## Recoil shift and Doppler width in hard X-ray photoemission

Let a photon of energy $h\nu$ eject an electron of mass $m$ from a core level of an atom of mass $M$. The binding energy $E_B$ is counted from the vacuum level, and

$$E=h\nu-E_B$$

is the kinetic energy for an infinitely heavy atom at rest. The electron leaves with kinetic energy $E'$ in a fixed direction $\mathbf n$. The loss $\varepsilon=E-E'$ is positive when the electron is slower than in the rigid case. The nominal electron momentum is $p=\sqrt{2mE}$, and $k$ is Boltzmann's constant.

**Result.** To leading order in $m/M$ and $kT_{\rm eff}/E$, the loss has mean and variance

$$\langle\varepsilon\rangle=E_R=\frac{p^2}{2M}=\frac{m}{M}E,\qquad \sigma^2=2E_R\,kT_{\rm eff},\qquad kT_{\rm eff}=M\langle v^2\rangle .$$

Here $v$ is the component of the atomic velocity along $\mathbf n$ before emission, with $\langle v\rangle=0$. For classical thermal motion $T_{\rm eff}=T$. The distribution of $\varepsilon$ is Gaussian for a free atom with Gaussian velocities, and tends to a Gaussian for a harmonically bound atom when $E_R$ is large compared with the vibrational energies. The full width at half maximum of the Gaussian is

$$\Gamma=2\sqrt{2\ln2}\,\sigma=4\sqrt{\ln2\;E_R\,kT_{\rm eff}} .$$

Both derivations treat the electron non-relativistically and neglect the photon momentum.

## First derivation: collision kinematics

Take the atom as free, with momentum $\mathbf P=M\mathbf v$ before emission. Neglect $m$ against $M$, so that the ion also has mass $M$. If the electron carries away $\mathbf p'=\mathbf n\sqrt{2mE'}$, momentum conservation leaves the ion with $\mathbf P-\mathbf p'$. Energy conservation reads

$$h\nu+\frac{P^2}{2M}=E_B+E'+\frac{(\mathbf P-\mathbf p')^2}{2M}.$$

The terms in $P^2$ cancel, which gives

$$E'=E+v\sqrt{2mE'}-\frac{m}{M}E'.$$

This is a quadratic equation for $\sqrt{E'}$. With $\mu=m/M$, $x=v\sqrt{2m/E}$ and $E'=Ey^2$ it becomes

$$(1+\mu)y^2-xy-1=0,\qquad y=\frac{x+\sqrt{x^2+4(1+\mu)}}{2(1+\mu)},$$

where the positive root is taken because $y>0$. Expansion about $\mu=x=0$ gives

$$y^2=1-\mu+x+\dots,$$

where the omitted terms are of second order in $\mu$ and $x$. Among them, $x^2/2$ changes the mean of $E'$ by $m\langle v^2\rangle=E_R\,kT_{\rm eff}/E$, which is smaller than $E_R$ by the factor $kT_{\rm eff}/E$. To leading order, therefore,

$$\varepsilon=E_R-pv .$$

The first term is the recoil energy of an atom initially at rest. The second is the Doppler shift: an atom moving towards the detector, $v>0$, emits a faster electron.

Let each atom contribute with equal weight whatever its velocity. In classical equilibrium the Maxwell distribution of one velocity component is

$$f(v)=\sqrt{\frac{M}{2\pi kT}}\;\exp\!\left(-\frac{Mv^2}{2kT}\right).$$

Since $\varepsilon$ is linear in $v$, its distribution is also Gaussian. Its mean is $E_R$, and its variance is

$$\sigma^2=p^2\langle v^2\rangle=2mE\,\frac{kT}{M}=2E_R\,kT .$$

Substituting $v=(E_R-\varepsilon)/p$ and dividing by $|d\varepsilon/dv|=p$ gives the normalised line

$$\rho(\varepsilon)=\frac{1}{\sqrt{4\pi E_RkT}}\exp\!\left[-\frac{(\varepsilon-E_R)^2}{4E_RkT}\right].$$

If the velocities are Gaussian with another variance, $\langle v^2\rangle=kT_{\rm eff}/M$, the same steps hold with $T$ replaced by $T_{\rm eff}$. This completes the first derivation.

## Second derivation: vibrational transitions of a harmonic crystal

Now let the atom be bound in a harmonic crystal with vibrational Hamiltonian $H$, unchanged by the emission. Its displacement along $\mathbf n$ is $u$. The core orbital follows the nucleus rigidly, the outgoing electron is a plane wave, and the light field is uniform over the atom. Shifting the electron coordinate to the displaced nucleus then gives the transition amplitude a factor $e^{-ipu/\hbar}$, apart from a constant phase. The momentum in this factor and the remaining electronic amplitude are held at their values for energy $E$.

Let the crystal go from state $i$, with energy $\mathcal E_i$ and thermal weight $w_i$, to state $f$. Energy conservation gives $\varepsilon=\mathcal E_f-\mathcal E_i$, so the normalised line is

$$\rho(\varepsilon)=\sum_{i,f}w_i\left|\langle f|e^{-ipu/\hbar}|i\rangle\right|^2\delta(\varepsilon-\mathcal E_f+\mathcal E_i).$$

Its characteristic function follows by summing over the complete set $f$:

$$C(t)=\int\rho(\varepsilon)e^{i\varepsilon t/\hbar}d\varepsilon=\left\langle e^{ipu(0)/\hbar}e^{-ipu(t)/\hbar}\right\rangle,\qquad u(t)=e^{iHt/\hbar}u\,e^{-iHt/\hbar}.$$

Expand the displacement in normal modes of frequency $\omega_s>0$:

$$u(t)=\sum_s c_s\sqrt{\frac{\hbar}{2M\omega_s}}\left(a_se^{-i\omega_st}+a_s^\dagger e^{i\omega_st}\right),\qquad \sum_sc_s^2=1 .$$

The $c_s$ are real elements of the orthogonal transformation from mass-weighted displacements to normal coordinates, which gives the sum rule. For operators $A$ and $B$ linear in $a_s$ and $a_s^\dagger$, Bloch's theorem for a harmonic thermal state states

$$\langle e^Ae^B\rangle=\exp\!\left[\tfrac12\langle A^2+2AB+B^2\rangle\right].$$

With $A=ipu(0)/\hbar$, $B=-ipu(t)/\hbar$ and $\langle u(t)^2\rangle=\langle u(0)^2\rangle$, this becomes

$$\ln C(t)=\frac{p^2}{\hbar^2}\left[\langle u(0)u(t)\rangle-\langle u(0)^2\rangle\right].$$

The thermal averages are $\langle a_s^\dagger a_s\rangle=n_s$ and $\langle a_sa_s^\dagger\rangle=n_s+1$, where $n_s=1/(e^{\hbar\omega_s/kT}-1)$. Using $p^2/2M=E_R$,

$$\ln C(t)=E_R\sum_s\frac{c_s^2}{\hbar\omega_s}\left[(n_s+1)(e^{i\omega_st}-1)+n_s(e^{-i\omega_st}-1)\right].$$

The cumulants $\kappa_r$ of the line are defined by $\ln C=\sum_{r\ge1}\kappa_r(it/\hbar)^r/r!$. Comparing powers of $t$ gives

$$\kappa_1=E_R\sum_sc_s^2=E_R,$$

$$\kappa_2=E_R\sum_sc_s^2\hbar\omega_s(2n_s+1)=2E_R\,kT_{\rm eff},$$

$$kT_{\rm eff}=\frac12\sum_sc_s^2\hbar\omega_s\coth\frac{\hbar\omega_s}{2kT}.$$

Differentiating $u(t)$ and averaging the square of the velocity gives $M\langle\dot u^2\rangle=\frac12\sum_sc_s^2\hbar\omega_s(2n_s+1)$. This is the same $kT_{\rm eff}$, as the stated result requires. For $\hbar\omega_s/kT\to0$ each term tends to $c_s^2kT$, and $T_{\rm eff}\to T$.

It remains to find the shape. Put $t=\hbar\tau/\sqrt{\kappa_2}$ with $\tau$ fixed. The inequality $|e^{i\theta}-1-i\theta+\theta^2/2|\le|\theta|^3/6$, applied to each exponential, gives

$$\left|\ln C-\frac{i\kappa_1\tau}{\sqrt{\kappa_2}}+\frac{\tau^2}{2}\right|\le\frac{|\tau|^3}{6\kappa_2^{3/2}}\,E_R\sum_sc_s^2(\hbar\omega_s)^2(2n_s+1).$$

At fixed temperature and mode spectrum, $\kappa_2\propto E_R$, so the right side falls as $E_R^{-1/2}$. The characteristic function of $(\varepsilon-E_R)/\sqrt{\kappa_2}$ therefore tends to $e^{-\tau^2/2}$. By Lévy's continuity theorem the standardised line tends to a Gaussian. The mean and variance found above do not require this limit.

## Silicon 1s model

Take $h\nu=$ 8000 eV, an atomic mass of 28.0855 amu and an assumed 1s binding energy of 1800 eV. Then $E=$ 6200 eV, and the model recoil shift is $E_R=$ 121 meV towards lower kinetic energy.

For the vibrations assume a Debye spectrum, in which $\sum_sc_s^2$ is replaced by $\int_0^{\omega_D}3\omega^2d\omega/\omega_D^3$. With $\Theta=\hbar\omega_D/k$ and $z=\omega/\omega_D$,

$$T_{\rm eff}=\frac{3\Theta}{2}\int_0^1z^3\coth\!\left(\frac{\Theta z}{2T}\right)dz .$$

The compiled Debye temperature of silicon is $\Theta=$ 645 K (M. Råsander 2015). The model then gives the following values.

| $T$ (K) | $T_{\rm eff}$ (K) | $\sigma$ (meV) | Gaussian $\Gamma$ (meV) | $\Gamma$ with $T_{\rm eff}=T$ (meV) |
|---|---|---|---|---|
| 80 | 245 | 71.5 | 168 | 96.2 |
| 300 | 366 | 87.4 | 206 | 186 |
| 600 | 634 | 115 | 271 | 264 |

As $T\to0$ the hyperbolic cotangent tends to 1 and $T_{\rm eff}\to3\Theta/8=$ 242 K. Zero-point motion thus leaves a finite Doppler width.

On cooling, the width $\Gamma$ of the Debye model levels off at the zero-point limit of 167 meV, while the classical width with $T_{\rm eff}=T$ keeps falling; on heating, the two curves approach each other. Both widths are plotted against temperature for the silicon 1s model, with $h\nu=$ 8000 eV, $E_B=$ 1800 eV, an atomic mass of 28.0855 amu and $\Theta=$ 645 K held fixed.

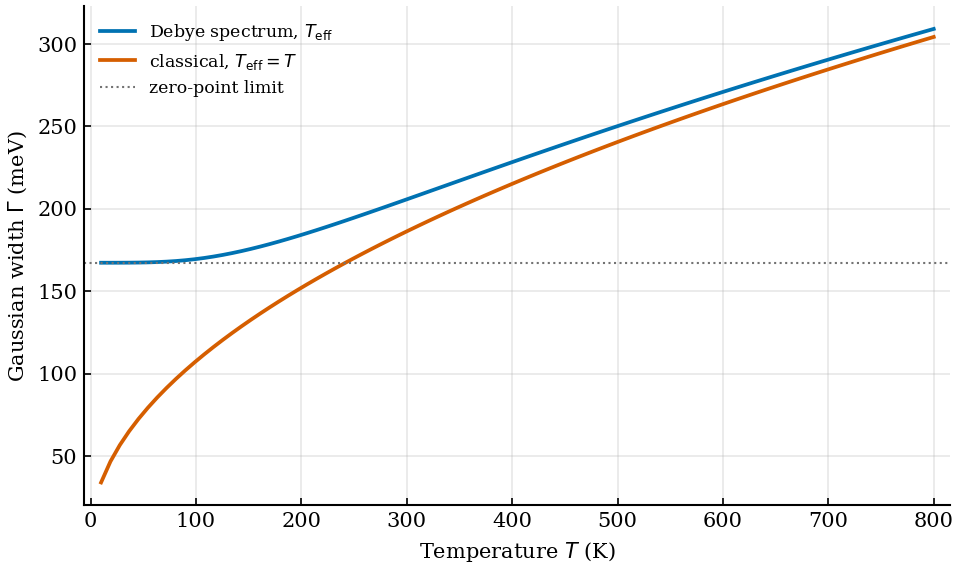

The third cumulant measures the asymmetry of the line. The general expansion gives $\kappa_3=E_R\sum_sc_s^2(\hbar\omega_s)^2$, which is $\frac35E_R(k\Theta)^2$ for the Debye spectrum. At 300 K the skewness $\kappa_3/\kappa_2^{3/2}$ of the loss is 0.336. Its positive sign means negative skewness on the kinetic-energy axis.

## What each route assumes

**Kinematic route.** The atom is free before and after emission, its velocity distribution is Gaussian, and atoms of different velocity have equal weight. The route takes $T_{\rm eff}$ as an input unless the motion is classical. Under these premises the line is Gaussian to leading order for any ratio of $E_R$ to $kT_{\rm eff}$.

**Vibrational route.** The atom is bound by harmonic forces, the crystal starts in thermal equilibrium, and the core hole changes neither the force constants nor the equilibrium positions. The route derives $T_{\rm eff}$ from the mode spectrum. The Gaussian shape is derived in the limit of large $E_R$ at fixed mode spectrum and temperature.

**Both routes.** Emission comes from one atom without interference between sites. The electron exchanges no momentum with other atoms on its way out, and the surface barrier does not alter its momentum. Two further premises can be assessed directly:

- **Photon momentum.** If it is retained, the momentum given to the atom has magnitude $Q$ instead of $p$, with
$$Q^2=p^2(1-2\eta\cos\vartheta+\eta^2),\qquad \eta=\frac{h\nu}{cp},$$
where $\vartheta$ is the angle between the photon and electron directions. The mean loss becomes $Q^2/2M$. In the model $\eta=$ 0.101, and the shift is 98.0 meV for $\vartheta=0$ and 122 meV for $\vartheta=90^\circ$.
- **Non-relativistic electron.** The relativistic relation $p^2=2mE(1+E/2mc^2)$ multiplies both $p^2/2M$ and the variance $p^2\langle v^2\rangle$ by $1+E/2mc^2$. In the model this is an increase of 0.61 %.